## Problem

An n-type model oxide of In₂O₃ type lies under a Pd contact. The contact is assumed to let hydrogen pass until the oxide beneath it is in equilibrium with the H₂ gas above. The oxide also exchanges oxygen with a reservoir of fixed oxygen pressure. Water formation is taken as blocked, so the two pressures are set independently.

**Conventions.** $p_{\mathrm{O_2}}$ and $p_{\mathrm{H_2}}$ are partial pressures divided by $p^\circ = 1$ bar, hence pure numbers. Square brackets and $n$ denote concentrations in $\mathrm{cm^{-3}}$.

**Data**, all at one fixed annealing temperature:

- oxygen: $p_{\mathrm{O_2}}$ = 10⁻⁴
- hydrogen: $p_{\mathrm{H_2}}$ = 0.1
- assumed vacancy constant: $K_V$ = 5 × 10⁵¹ $\mathrm{cm^{-9}}$
- assumed hydrogen constant: $K_H$ = 10⁷⁴ $\mathrm{cm^{-12}}$

The donors are doubly ionised oxygen vacancies and singly ionised interstitial hydrogen. Defects are dilute, electrons are nondegenerate, and other charged species are left out. The region considered is the neutral oxide beyond the space charge of the contact.

1. Derive the equation for the electron concentration $n$ and its two limits.
2. Find the hydrogen pressure at which both donors supply equal numbers of electrons, and find $n$ there.
3. Calculate $n$, $[\mathrm H]$ and $[V]$ at the given pressures.
4. Find the local pressure exponents of $n$, and evaluate them at the crossover.

## Solution

### 1. Electron concentration

The two reactions and their mass-action laws are

$$\mathrm{O_O^{\times}} \rightleftharpoons V_{\mathrm O}^{\bullet\bullet} + 2e' + \tfrac12\mathrm{O_2},\qquad K_V=[V]\,n^2p_{\mathrm{O_2}}^{1/2},$$

$$\mathrm{H_2} \rightleftharpoons 2\mathrm H_i^{\bullet}+2e',\qquad K_H=\frac{[\mathrm H]^2n^2}{p_{\mathrm{H_2}}}.$$

Each vacancy supplies two electrons and each hydrogen donor one, so neutrality requires $n=2[V]+[\mathrm H]$. Define

$$A=2K_Vp_{\mathrm{O_2}}^{-1/2},\qquad B=\sqrt{K_Hp_{\mathrm{H_2}}}.$$

Then $2[V]=A/n^2$ and $[\mathrm H]=B/n$. Inserting these and multiplying by $n^2$ gives

$$\boxed{n^3-\sqrt{K_Hp_{\mathrm{H_2}}}\;n-2K_Vp_{\mathrm{O_2}}^{-1/2}=0}$$

Divided by $n$, the left side is $n^2-B-A/n$. For $n>0$ it rises steadily from $-\infty$ to $+\infty$, so there is one positive root. Its limits are

$$B\to0:\quad n=(2K_V)^{1/3}p_{\mathrm{O_2}}^{-1/6},\qquad A\to0:\quad n=(K_Hp_{\mathrm{H_2}})^{1/4}.$$

### 2. Crossover

Equal supply means $2[V]=[\mathrm H]=n/2$. From $B/n=n/2$ follows $B=n^2/2$, and from $A/n^2=n/2$ follows $A=n^3/2$. Eliminating $n$ gives $A^2=2B^3$, or

$$p_{\mathrm{H_2}}^{*}=\frac{1}{K_H}\left(\frac{2K_V^2}{p_{\mathrm{O_2}}}\right)^{2/3},\qquad n^*=(4K_V)^{1/3}p_{\mathrm{O_2}}^{-1/6}.$$

The bracket has the unit $\mathrm{cm^{-18}}$, and its power $2/3$ has the unit $\mathrm{cm^{-12}}$, which cancels against $K_H$. The results are

- $p_{\mathrm{H_2}}^{*}$ = 0.00630, a partial pressure of 0.00630 bar
- $n^*$ = 1.26 × 10¹⁸ $\mathrm{cm^{-3}}$

### 3. Concentrations at the given pressures

The coefficients are $A$ = 1.00 × 10⁵⁴ $\mathrm{cm^{-9}}$ and $B$ = 3.16 × 10³⁶ $\mathrm{cm^{-6}}$. The vacancy limit is $n_V=A^{1/3}$ = 1.00 × 10¹⁸ $\mathrm{cm^{-3}}$. With $\nu=n/n_V$ and $\beta=B/A^{2/3}$ = 3.16, the equation becomes

$$\nu^3-\beta\nu-1=0.$$

Set $\nu=2\sqrt{\beta/3}\,\cos\theta$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ then gives $2(\beta/3)^{3/2}\cos3\theta=1$. Here $2(\beta/3)^{3/2}>1$, so $\theta$ is real and the positive root is

$$\nu=2\sqrt{\frac{\beta}{3}}\,\cos\!\left[\frac13\arccos\!\left(\frac{3\sqrt3}{2\beta^{3/2}}\right)\right].$$

This gives $\nu$ = 1.92 and therefore

- $n=\nu n_V$ = 1.92 × 10¹⁸ $\mathrm{cm^{-3}}$
- $[\mathrm H]=B/n$ = 1.65 × 10¹⁸ $\mathrm{cm^{-3}}$
- $[V]=A/(2n^2)$ = 1.36 × 10¹⁷ $\mathrm{cm^{-3}}$

The sum $2[V]+[\mathrm H]$ reproduces $n$. Hydrogen supplies 85.9 % of the electrons, and the neutral oxide considered here holds 1.92 times the electron concentration of the hydrogen-free oxide.

### 4. Pressure exponents

Let $h=[\mathrm H]/n=B/n^2$, so that $A/n^3=1-h$. Differentiating $n^3-Bn-A=0$ gives

$$(3n^2-B)\,dn=n\,dB+dA.$$

Since $d\ln B=\tfrac12\,d\ln p_{\mathrm{H_2}}$ and $d\ln A=-\tfrac12\,d\ln p_{\mathrm{O_2}}$, division by $n^3$ leads to

$$\frac{\partial\ln n}{\partial\ln p_{\mathrm{H_2}}}=\frac{h}{2(3-h)},\qquad
\frac{\partial\ln n}{\partial\ln p_{\mathrm{O_2}}}=-\frac{1-h}{2(3-h)}.$$

For $h\to0$ the oxygen exponent is $-1/6$, and for $h\to1$ the hydrogen exponent is $1/4$, in agreement with part 1. At the crossover $h=1/2$, and the exponents are 0.100 for hydrogen and −0.100 for oxygen. At the pressures of part 3 they are 0.200 for hydrogen and −0.0330 for oxygen.

The hydrogen exponent is positive, so $n$ rises with $p_{\mathrm{H_2}}$ at fixed $p_{\mathrm{O_2}}$. Then $h=1-A/n^3$ rises too: vacancies supply most electrons below $p_{\mathrm{H_2}}^{*}$, and hydrogen supplies most above it.

The electron concentration $n$ is nearly flat at low hydrogen pressure and turns upward around $p_{\mathrm{H_2}}^{*}$, where the falling vacancy supply $2[V]$ meets the rising hydrogen supply $[\mathrm H]$. All three are plotted against $p_{\mathrm{H_2}}$ from the full neutrality equation, with $p_{\mathrm{O_2}}$ = 10⁻⁴, $K_V$ = 5 × 10⁵¹ $\mathrm{cm^{-9}}$ and $K_H$ = 10⁷⁴ $\mathrm{cm^{-12}}$ held fixed.

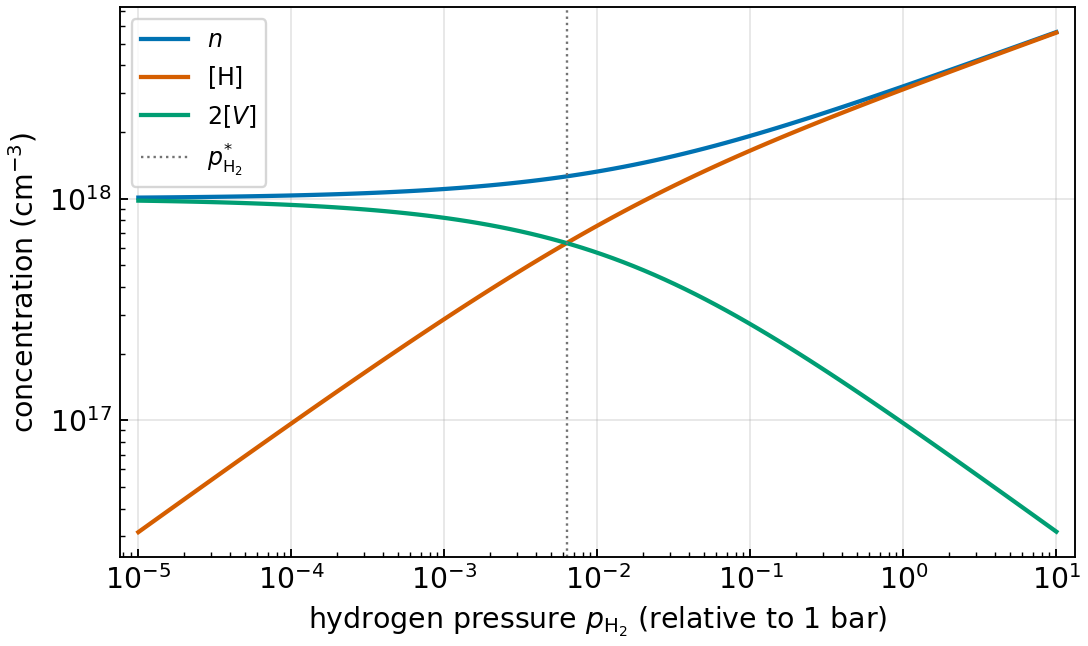

